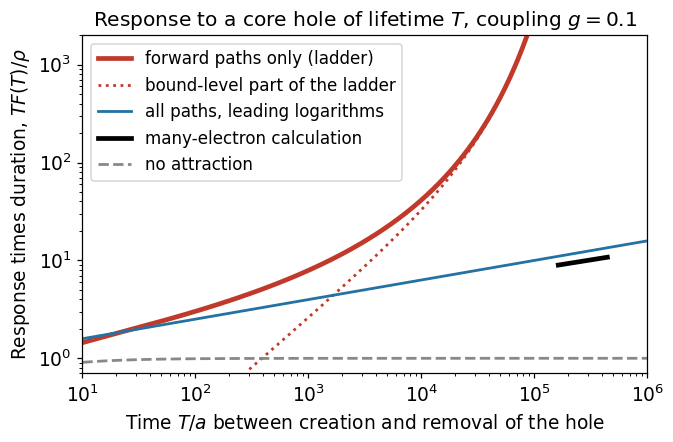

Many expect a weak attraction above a sharp Fermi edge to bind the added electron, with the filled sea doing no more than blocking states, as in Cooper's problem. For the electron that an X-ray lifts out of a core level, this expectation fails, and the figure shows by how much.

The model has one spinless channel of non-interacting electrons at zero temperature and a static, structureless hole. $T$ is imaginary time, so $F(T)=\int_0^\infty A(\Omega)\,e^{-\Omega T}d\Omega$ weights the absorption $A$ towards threshold as $T$ grows. The density of states at the hole site is $\rho$, the band cutoff is $1/a$, and $g$ is $\rho$ times the attraction.

Blocking alone gives the red curve: the electron scatters repeatedly off the hole, always forward in time. Its dotted part is a bound level. At $T/a=10^3$ the exponential growth has hardly begun, so the height there divided by $T/a$ gives the level's weight, about $2.5\times10^{-3}\,\rho/a$.

Now put the same question to the black segment, computed from the full many-electron states. If the lowest final state were an isolated level of weight $w$, it would add $wT$ to $TF$. Since absorption is nowhere negative, $wT$ cannot exceed the curve. The right-hand end of the segment, near $T/a=4\times10^5$, therefore allows at most $w\approx3\times10^{-5}\,\rho/a$, roughly a hundredth of what the ladder demands. The slope is stricter still: a dominant level would make the segment rise in proportion to $T$.

What removes the level is the sea's own scattering. In the diagrams it appears as stretches of the electron line that run backwards in time, and fermion exchange gives each such stretch a minus sign. With $x=g\ln(T/a)$, the forward paths contribute $3x^2$ at second order and the backward ones $-x^2$. Both carry the same power of the logarithm, so small $g$ is no licence to drop either. To all orders, the leading terms change from

$$1+2x+3x^2+\dots=\frac{1}{(1-x)^2}\quad\text{to}\quad 1+2x+2x^2+\dots=e^{2x}.$$

The singularity at $x=1$ has gone, and $e^{2x}=(T/a)^{2g}$ is the straight blue line. Divide the decades it climbs by the decades it crosses to recover $2g$. The black segment is slightly flatter, because the exponent has corrections of order $g^2$.

Nor can the ladder be rescued by deleting its pole. At $T/a=10^3$, subtract the dotted height from the solid red one: the remainder still lies above the blue line. The sea reshapes the continuum as well, and the attraction shows itself as a power-law edge, $A\propto\Omega^{-2g}$ to leading order, instead of a level beneath it.